# One curve for miniband transport

We computed the drift velocity $v$ of electrons in a superlattice miniband from the semiclassical Esaki–Tsu model at zero temperature, with a single scattering time $\tau$. Miniband width $W$, period $d$ and broadening $\hbar/\tau$ were each changed by a factor of two. The four curves in panel (a) have only two peak heights and two peak fields between them.

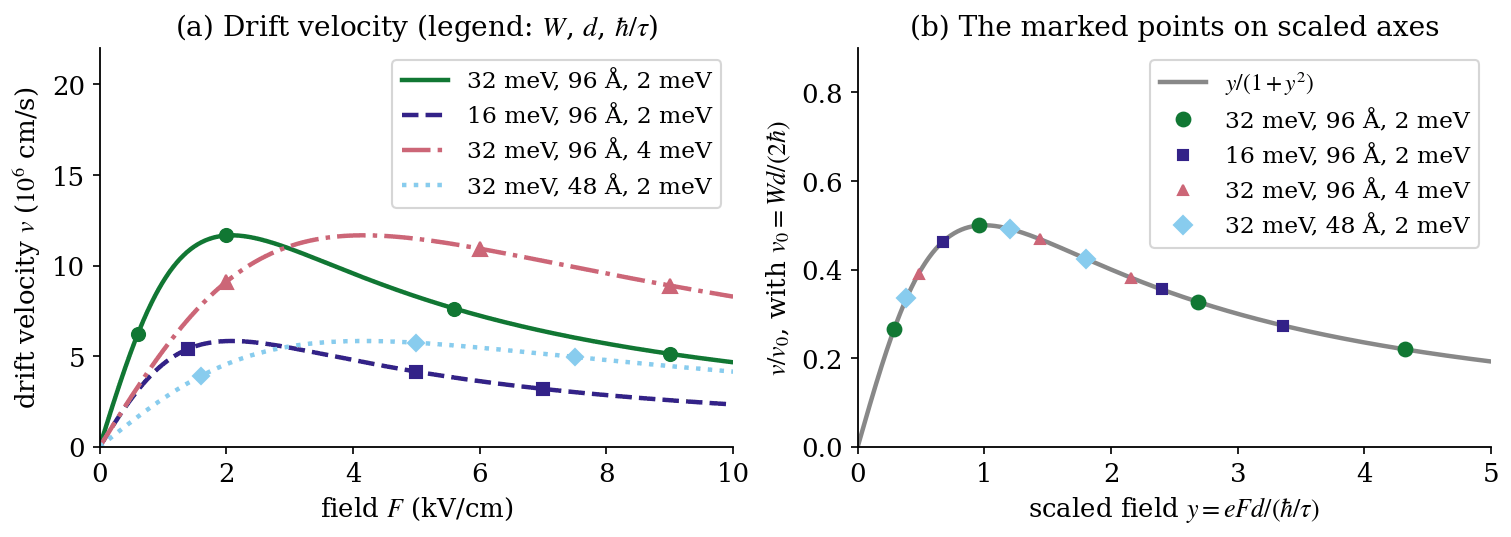

**Figure 1.** (a) Drift velocity against field $F$ for four parameter sets. (b) The marked points of (a), with velocity in units of $v_0 = Wd/(2\hbar)$ and field as $y = eFd/(\hbar/\tau)$, where $e$ is the elementary charge. Grey: $y/(1+y^2)$.

## Paired fields

In panel (b) all points fall on one curve, which peaks at $y=1$. There an electron advances by one radian of its Bloch oscillation in a time $\tau$. At higher fields it is turned back more often before it scatters, and the drift slows.

The function $y/(1+y^2)$ keeps its value when $y$ is replaced by $1/y$. Each velocity below the maximum therefore belongs to two fields, whose product is the square of the peak field. The same symmetry fixes the crossings of equally tall curves in (a). Their peaks lie near 2.1 and 4.2 kV/cm, so they should cross at $\sqrt{2.1\times4.2}\approx3.0$ kV/cm. The tall pair and the low pair both do so, one crossing above the other.

## A new superlattice

Take $W=24$ meV, $d=64$ Å and $\hbar/\tau=3$ meV at 7.5 kV/cm. Since 1 kV/cm equals 0.01 meV/Å per elementary charge, $y=0.01\times7.5\times64/3=1.6$, and $v_0=11.7\times10^6$ cm/s. The height of the grey curve at this $y$, multiplied by $v_0$, gives the drift velocity. The peak field is $3/(0.01\times64)=4.69$ kV/cm, so the same velocity is already reached on the rising side, at $4.69^2/7.5=2.93$ kV/cm.

A run of the calculation behind this needed 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
